## Appendix: Residence-time cutoff of germane cluster growth

### Problem

Germane, GeH$_4$, diluted in H$_2$ flows through a stirred gas volume at a pressure $P$ = 100 Torr and a temperature $T$ = 750 K. The mean residence time is $\tau$ = 0.3 s. In the gas inside the volume, germane has a mole fraction $y$ = 1 %. Germylene, GeH$_2$, inserts into germane and into the higher germanes:

$$\mathrm{GeH_2 + Ge}_n\mathrm{H}_{2n+2} \rightarrow \mathrm{Ge}_{n+1}\mathrm{H}_{2n+4}, \qquad n \ge 1 .$$

The model has two assumed parameters: an insertion constant $k$ = 10⁻¹⁰ cm$^3$ s$^{-1}$, equal for all $n$, and a fixed germylene number density $X$ = 10¹⁰ cm$^{-3}$. The results below are therefore those of the model.

Find

1. the number densities $c_n$ of the germanes with $n$ germanium atoms;
2. the flux $J_N$ of clusters past the size $N$ = 10, that is, the number of clusters per unit volume and time that grow from $N$ to $N+1$ atoms;
3. the smallest size $N_c$ past which the flux is no larger than $J_{\max}$ = 10⁶ cm$^{-3}$ s$^{-1}$;
4. the residence time $\tau'$ that lowers the flux past $N$ = 10 by a factor $g$ = 10, with $k$, $X$ and $c_1$ held fixed;
5. the supply of germylene and the feed of germanium that keep $X$ and $c_1$ at their stated values.

### Premises and conventions

All concentrations are number densities. The gas is ideal, uniform in composition and in a steady state. The residence time is $\tau = V/Q$, where $V$ is the gas volume and $Q$ is the volume flow at the outlet, taken at the temperature and pressure of the reactor. Since the outlet gas has the composition of the interior, species $n$ leaves at the rate $c_n/\tau$ per unit volume.

The feed contains no germanes with $n \ge 2$. Insertion is irreversible and is the only reaction of these clusters. They neither decompose, nor combine with each other, nor deposit on the walls. The density $c_1$ is that of germane inside the reactor, not in the feed.

### Derivation

**Balance of one size.** A cluster of size $n \ge 2$ is formed by insertion into size $n-1$. It is lost by insertion, which turns it into size $n+1$, and by outflow. In the steady state

$$0 = kX c_{n-1} - kX c_n - \frac{c_n}{\tau}, \qquad n \ge 2 .$$

Each term has the unit cm$^{-3}$ s$^{-1}$. Multiplication by $\tau$ and the definition of the dimensionless number $x = kX\tau$ give $(1+x)\,c_n = x\,c_{n-1}$, so that

$$c_n = r\,c_{n-1}, \qquad r = \frac{x}{1+x} = \frac{kX\tau}{1+kX\tau} .$$

Repeated use, starting from $c_1$, yields

$$c_n = c_1\, r^{\,n-1} .$$

Because $x$ is positive and finite, $0 < r < 1$, and the densities fall geometrically with size.

**Flux past a size.** The step from $N$ to $N+1$ runs at the rate $kXc_N$. Hence

$$J_N = kX c_1\, r^{\,N-1} .$$

**Meaning of the ratio.** A cluster in the stirred gas leaves with the probability $1/\tau$ per unit time, whatever its age, and grows with the probability $kX$ per unit time. The probability that it grows before it leaves is

$$\int_0^\infty kX\, e^{-kXt}\, e^{-t/\tau}\, dt = \frac{kX}{kX + 1/\tau} = r .$$

Clusters with two atoms form at the rate $kXc_1$. Each needs $N-1$ further insertions to reach the size $N+1$, and each insertion succeeds with the probability $r$. This gives the same $J_N$.

**Balance of all larger sizes.** Clusters that have passed $N$ can disappear by outflow alone. Their total outflow must therefore equal $J_N$. The geometric series confirms it:

$$\frac{1}{\tau}\sum_{n=N+1}^{\infty} c_1 r^{\,n-1} = \frac{c_1 r^{\,N}}{\tau(1-r)} = \frac{c_1 r^{\,N-1}}{\tau}\,x = kXc_1 r^{\,N-1},$$

where $r/(1-r) = x$ has been used.

**Sensitivity to the residence time.** At fixed $k$, $X$ and $c_1$, only $r$ depends on $\tau$. From $\ln r = \ln x - \ln(1+x)$ it follows that

$$\frac{\partial \ln J_N}{\partial \ln \tau} = (N-1)\left(1 - \frac{x}{1+x}\right) = \frac{N-1}{1+x} .$$

The exponent grows with $N$. A shorter residence time thus suppresses the flux past a large size more strongly than the flux past a small one.

### Solution with numbers

**1. Densities.** The total number density of the gas is

$$n_{\mathrm{tot}} = \frac{P}{k_{\mathrm B}T},$$

which is 1.29 × 10¹⁸ cm$^{-3}$. The germane density $c_1 = y\,n_{\mathrm{tot}}$ is 1.29 × 10¹⁶ cm$^{-3}$.

The growth frequency $kX$ is the product of 10⁻¹⁰ cm$^3$ s$^{-1}$ and 10¹⁰ cm$^{-3}$, or 1 s$^{-1}$. Multiplied by 0.3 s, it gives $x$ = 0.300, and the ratio of successive densities is $r$ = 0.231. The densities and fluxes follow from $c_n = c_1r^{n-1}$ and $J_n = kXc_n$.

| Size $n$ | $c_n$ (cm$^{-3}$) | $J_n$ (cm$^{-3}$ s$^{-1}$) |
|---|---|---|
| 1 | 1.29 × 10¹⁶ | 1.29 × 10¹⁶ |
| 2 | 2.97 × 10¹⁵ | 2.97 × 10¹⁵ |
| 3 | 6.86 × 10¹⁴ | 6.86 × 10¹⁴ |
| 5 | 3.65 × 10¹³ | 3.65 × 10¹³ |
| 10 | 2.39 × 10¹⁰ | 2.39 × 10¹⁰ |

**2. Flux past the chosen size.** For $N$ = 10, the factor $r^{N-1}$ is 1.86 × 10⁻⁶. With $kXc_1$ = 1.29 × 10¹⁶ cm$^{-3}$ s$^{-1}$, the flux is

$J_N$ = 2.39 × 10¹⁰ cm$^{-3}$ s$^{-1}$.

**3. Cutoff size.** The condition $kXc_1r^{N-1} \le J_{\max}$ is solved by taking logarithms. Since $\ln r$ is negative, division by it reverses the inequality:

$$N \ge 1 + \frac{\ln\left(kXc_1/J_{\max}\right)}{\ln(1/r)} .$$

The argument of the upper logarithm is a ratio of two rates per unit volume and has no unit. The right-hand side is 16.9, and the next whole number is $N_c$ = 17. The flux past this size is 8.33 × 10⁵ cm$^{-3}$ s$^{-1}$. Past the size one atom smaller it is 3.61 × 10⁶ cm$^{-3}$ s$^{-1}$, which exceeds the limit.

**4. Residence time for a lower flux.** With $k$, $X$ and $c_1$ fixed, a reduction by the factor $g$ requires $(r')^{N-1} = r^{N-1}/g$. Therefore

$$r' = r\,g^{-1/(N-1)}, \qquad \tau' = \frac{1}{kX}\,\frac{r'}{1-r'} .$$

The second relation inverts $r' = kX\tau'/(1+kX\tau')$. For $N$ = 10 and $g$ = 10, the new ratio is $r'$ = 0.179, and the residence time is

$\tau'$ = 0.218 s.

The sensitivity gives a separate estimate. At the original residence time, the exponent $(N-1)/(1+x)$ is 6.92. If it stayed constant, the required time would be $\tau g^{-(1+x)/(N-1)}$, or 0.215 s. The exponent rises as $\tau$ falls, so the flux drops faster than this power law, and the target is reached at the longer time $\tau'$.

How strongly does the residence time control the flux past clusters of different sizes? The plot shows $J_N$ against $\tau$ for $N$ = 2, 5, 10 and 17, with $kX$ = 1 s$^{-1}$ and $c_1$ = 1.29 × 10¹⁶ cm$^{-3}$ held fixed. At short residence times the curves are far apart and steeper for larger $N$, while at long ones they flatten and draw together.

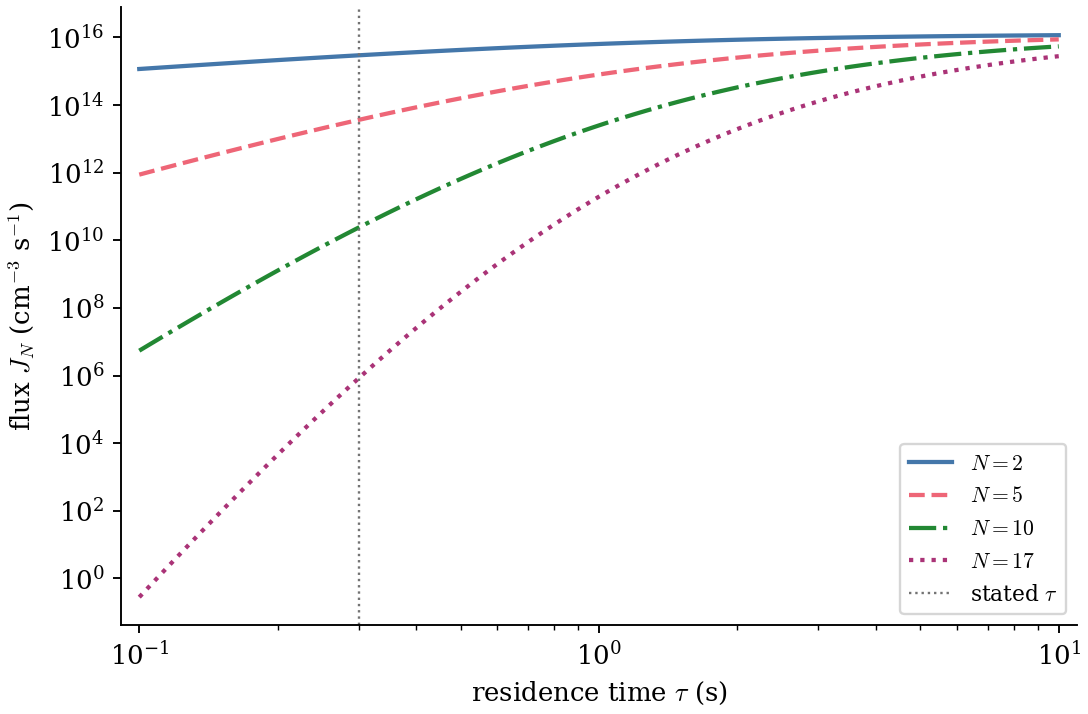

**5. Germylene and germanium balances.** Insertion consumes germylene at the rate $kX\sum_{n\ge1}c_n$, and outflow removes it at the rate $X/\tau$. The sum over sizes is $c_1/(1-r) = c_1(1+x)$. A fixed $X$ thus needs the net supply

$$S = \frac{X}{\tau} + kXc_1(1+x) .$$

The outflow term is 3.33 × 10¹⁰ cm$^{-3}$ s$^{-1}$, the insertion term is 1.67 × 10¹⁶ cm$^{-3}$ s$^{-1}$, and $S$ is 1.67 × 10¹⁶ cm$^{-3}$ s$^{-1}$.

Let this germylene come from germane in the same gas, by GeH$_4 \rightarrow$ GeH$_2$ + H$_2$, and let no germanium deposit on the walls. Germane then leaves the balance by outflow, by insertion and by this conversion. The feed $F$ of germane molecules per unit reactor volume and time must satisfy

$$F = \frac{c_1}{\tau} + kXc_1 + S = \frac{X + c_1(1+x)^2}{\tau} .$$

The last form also follows from counting the germanium atoms in the outflow, because

$$\sum_{n=1}^{\infty} n\,c_n = \frac{c_1}{(1-r)^2} = c_1(1+x)^2 .$$

The feed is 7.25 × 10¹⁶ cm$^{-3}$ s$^{-1}$. Of the germanium atoms bound in germanes of all sizes, the fraction in molecules with $n \ge 2$ is $1 - (1+x)^{-2}$, or 40.8 %.

The change of residence time in part 4 keeps $c_1$ and $X$ fixed, so the feed must be adjusted with it. At $\tau'$ the same formula, with $x' = kX\tau'$, requires 8.77 × 10¹⁶ cm$^{-3}$ s$^{-1}$. This is larger than the original feed: the gas is replaced more often, and the germane density is to remain the same.

### Result

For a stirred gas with fixed germylene density, equal irreversible insertion constants and a cluster-free feed,

$$c_n = c_1\left(\frac{kX\tau}{1+kX\tau}\right)^{n-1}, \qquad J_N = kXc_1\left(\frac{kX\tau}{1+kX\tau}\right)^{N-1} .$$

In the model gas at 750 K, 100 Torr and 0.3 s, the flux past 10 germanium atoms is 2.39 × 10¹⁰ cm$^{-3}$ s$^{-1}$. Shortening the residence time to 0.218 s at fixed $c_1$ and $X$ lowers it by the factor 10.